# Which threshold goes on the data sheet?

A transistor's threshold voltage tells a designer where it turns on, and its drift with temperature tells whether a bias point will hold. Both depend on how the threshold is extracted.

Here the current of a long-channel MOSFET at small drain voltage is computed with the threshold and mobility parameters held fixed, so every slope below is an artefact of extraction. A takes the peak of the current's second derivative, B the gate voltage at a fixed small current, and C the tangent at peak transconductance.

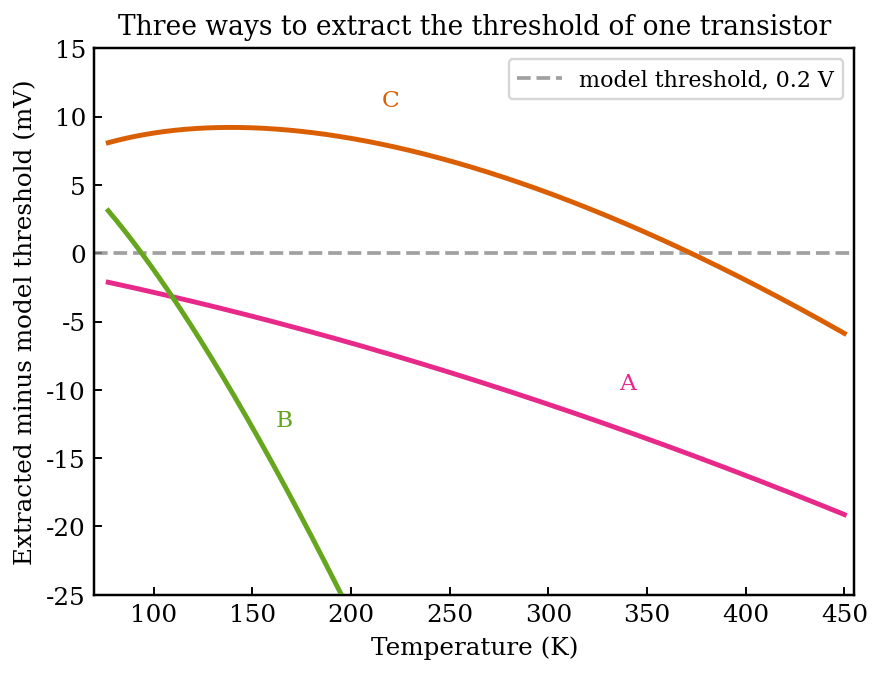

## Value or drift?

For the value, compare distances from the dashed line. Here B wins only around its zero crossing; otherwise A is closest below about 225 K, C above. C's zero is a cancellation: gradual charge build-up raises its intercept, falling mobility and series resistance lower it. Other devices balance elsewhere: model yours before choosing C.

For drift, compare slopes. C is best at its crest, exactly where its offset is largest: a constant error cancels when two temperatures are subtracted. B falls from about −1 mV at 100 K to −25 mV at 195 K, a false drift of roughly −0.25 mV/K. A warmer channel reaches the chosen current at a lower gate voltage. B still suits comparing like devices at one temperature, needing no derivative.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
